# Flat-response bandwidth of a transimpedance motion readout

A vibrating gyroscope mass with displacement $x(t)$ feeds a current $i=\eta\,\dot x$ into the input node of an amplifier, which turns it into a voltage. The feedback capacitor sets the shape of the frequency response. The goal is to choose it for a maximally flat response and to find the resulting bandwidth. Cover the text below each question until you have made your own prediction.

## Premises and conventions

1. The sensor is a current source $i$, counted positive into the inverting input node. The transduction factor $\eta$ is constant.
2. A constant capacitance $C_s>0$ connects this node to ground. It collects the sensor, wiring and amplifier input capacitances.
3. A resistor $R_f$ and a capacitor $C_f$, in parallel, connect the amplifier output to the same node. The total node capacitance is
$$C_t=C_s+C_f .$$
4. The amplifier is linear, draws no input current and has zero output impedance. Its non-inverting input is grounded. With $v$ the voltage of the inverting node, the output is
$$v_o=-A(s)\,v,\qquad A(s)=\frac{\omega_t}{s},\qquad \omega_t=2\pi f_t .$$
Thus $|A|=1$ at the unity-gain frequency $f_t$.
5. Signals vary as $e^{st}$, and $s=j\omega$ gives the sinusoidal steady state. The 3 dB bandwidth is the frequency at which the squared magnitude of the response has fallen to half its zero-frequency value.

## Step 1: Balance the currents

**Predict:** the source current has two ways to leave the node. What are they?

It can charge $C_s$, or it can pass through the feedback pair. Kirchhoff's current law gives
$$i=sC_s v+\left(\frac1{R_f}+sC_f\right)(v-v_o).$$

The amplifier law gives $v=-s\,v_o/\omega_t$. Insert this and collect the terms in $v_o$:
$$i=-v_o\left[\frac{s}{\omega_t}\left(\frac1{R_f}+sC_t\right)+\frac1{R_f}+sC_f\right].$$

The sum $C_t$ appears because $C_s$ and $C_f$ both carry current when $v$ changes. Multiply by $R_f$ and solve for the transimpedance $Z=v_o/i$:
$$Z(s)=-\frac{R_f}{1+b_1s+b_2s^2},\qquad b_1=R_fC_f+\frac1{\omega_t},\qquad b_2=\frac{R_fC_t}{\omega_t}.$$

Both coefficients are positive, so both roots of the quadratic denominator have negative real parts. The natural response decays, and the sinusoidal steady state is reached.

## Step 2: Find what bends the response

**Predict:** put $s=j\omega$ and take the squared magnitude of the denominator. Which powers of $\omega$ survive?

The real part is $1-b_2\omega^2$ and the imaginary part is $b_1\omega$. Adding their squares leaves even powers:
$$\frac{R_f^2}{|Z|^2}=(1-b_2\omega^2)^2+b_1^2\omega^2
=1+\kappa\,\omega^2+b_2^2\omega^4,\qquad \kappa=b_1^2-2b_2 .$$

Near zero frequency, $|Z|^2=R_f^2(1-\kappa\omega^2+\dots)$. A positive $\kappa$ makes the response fall at first, and a negative $\kappa$ makes it rise.

Maximally flat means that as many successive derivatives of $|Z|^2$ as possible vanish at $\omega=0$, starting with the first. The odd derivatives vanish by symmetry. The second vanishes when $\kappa=0$. The fourth then remains nonzero, because $b_2>0$. The condition is therefore
$$b_1^2=2b_2 .$$

## Step 3: Choose the feedback capacitor

**Predict:** $C_f$ enters $b_1$ directly and $b_2$ through $C_t$. Will the condition leave a term linear in $C_f$?

Write out both parts:
$$\kappa=R_f^2C_f^2+\frac{2R_fC_f}{\omega_t}+\frac1{\omega_t^2}-\frac{2R_fC_s}{\omega_t}-\frac{2R_fC_f}{\omega_t}.$$

The linear terms cancel:
$$\kappa=R_f^2C_f^2+\frac1{\omega_t^2}-\frac{2R_fC_s}{\omega_t}.$$

Setting $\kappa=0$ and taking the positive root gives
$$C_f=\frac{\sqrt{2\omega_tR_fC_s-1}}{\omega_tR_f},\qquad 2\omega_tR_fC_s>1 .$$

The inequality is the condition for a positive capacitor to exist. It has a direct meaning: at $C_f=0$ the coefficient is $\kappa=(1-2\omega_tR_fC_s)/\omega_t^2$, which is negative under the same inequality. The response without a feedback capacitor then rises with frequency at first, and the chosen $C_f$ cancels that rise.

## Step 4: Read off the bandwidth

**Predict:** with the quadratic term gone, where does the squared magnitude reach one half?

The response is now
$$|Z|^2=\frac{R_f^2}{1+b_2^2\omega^4}.$$

It falls steadily for $\omega>0$, so it crosses half its initial value once. At that crossing
$$1+b_2^2\omega_3^4=2,\qquad \omega_3=\frac1{\sqrt{b_2}}=\sqrt{\frac{\omega_t}{R_fC_t}} .$$

Divide by $2\pi$ and use $\omega_t=2\pi f_t$:
$$f_3=\frac1{2\pi}\sqrt{\frac{2\pi f_t}{R_fC_t}},$$
$$\boxed{\,f_3=\sqrt{\frac{f_t}{2\pi R_fC_t}}\,}$$

Here $C_t$ contains the value of $C_f$ found in Step 3.

**Predict:** can the bandwidth be written without first calculating $C_f$?

Yes. The flatness condition gives $b_1=\sqrt{2b_2}=\sqrt2/\omega_3$, hence $\omega_3=\sqrt2/b_1$. The chosen capacitor gives
$$b_1=\frac{1+\sqrt{2\omega_tR_fC_s-1}}{\omega_t}.$$
Therefore
$$f_3=\frac{\sqrt2\,f_t}{1+\sqrt{4\pi f_tR_fC_s-1}} .$$

This is the same bandwidth, expressed through the capacitance present before $C_f$ is added.

## Step 5: Find the phase seen by the drive loop

**Predict:** the magnitude is flat at low frequency. Is the phase flat too?

Let $u=f/f_3$. Since $b_2=1/\omega_3^2$ and $b_1=\sqrt2/\omega_3$,
$$-\frac{Z}{R_f}=\frac1{1-u^2+j\sqrt2\,u}.$$

For $0<u<1$ the real part of the denominator is positive. The inverted output $-v_o$ therefore lags the input current by
$$\varphi=\arctan\frac{\sqrt2\,u}{1-u^2}.$$

For small $u$ this lag begins as $\sqrt2\,u$, while the magnitude
$$\frac{|Z|}{R_f}=\frac1{\sqrt{1+u^4}}$$
begins to fall as $u^4/2$. The phase changes at first order, the magnitude at fourth order. Because $i=\eta\dot x$ with $\eta>0$, $\varphi$ is also the lag of $-v_o$ behind the velocity of the mass.

## Numerical illustration: a gyroscope drive-loop current sensor

The drive frequency is $f_d=$ 15 kHz. The model circuit has these assumed parameters:

- unity-gain frequency $f_t=$ 10 MHz
- feedback resistance $R_f=$ 10⁶ Ω
- capacitance to ground $C_s=$ 5 pF
- transduction factor $\eta=$ 10⁻⁷ A s/m
- displacement amplitude $X=$ 500 nm

**Predict:** which quantity must be calculated before the boxed formula can be used?

It is $C_f$, because $C_t$ includes it. First check that a positive solution exists: $2\omega_tR_fC_s=$ 628, which exceeds 1. Step 3 then gives
$C_f=$ 0.399 pF, and the total is $C_t=$ 5.40 pF.

The boxed formula gives a 3 dB bandwidth of **543 kHz**. The drive frequency lies inside this band, at $u=f_d/f_3=$ 0.0276.

With half the chosen $C_f$ the response rises to a peak before it falls, with twice that $C_f$ it sags early, and the chosen value gives a flat start without a peak. The curves show $|Z|/R_f$ against frequency for these three feedback capacitors, with $f_t=$ 10 MHz, $R_f=$ 10⁶ Ω and $C_s=$ 5 pF held fixed. The marked lines cross on the flat curve at its 3 dB point.

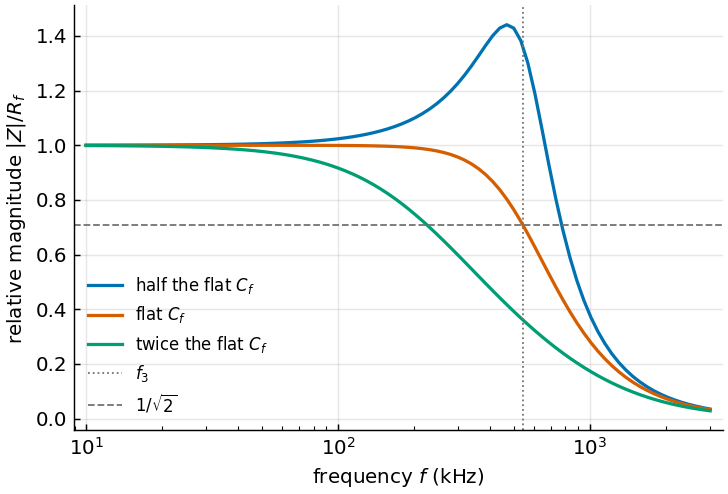

The velocity amplitude is $2\pi f_dX$, so the current amplitude is $2\pi f_d\eta X=$ 4.71 nA. Multiplication by $|Z|$ at the drive frequency gives an output amplitude of 4.71 mV. The fractional loss of magnitude relative to $R_f$ is 2.9 × 10⁻⁷, and the phase lag is 2.24 degrees. These two values belong to the model circuit and show the difference between fourth-order magnitude loss and first-order phase lag at the drive frequency.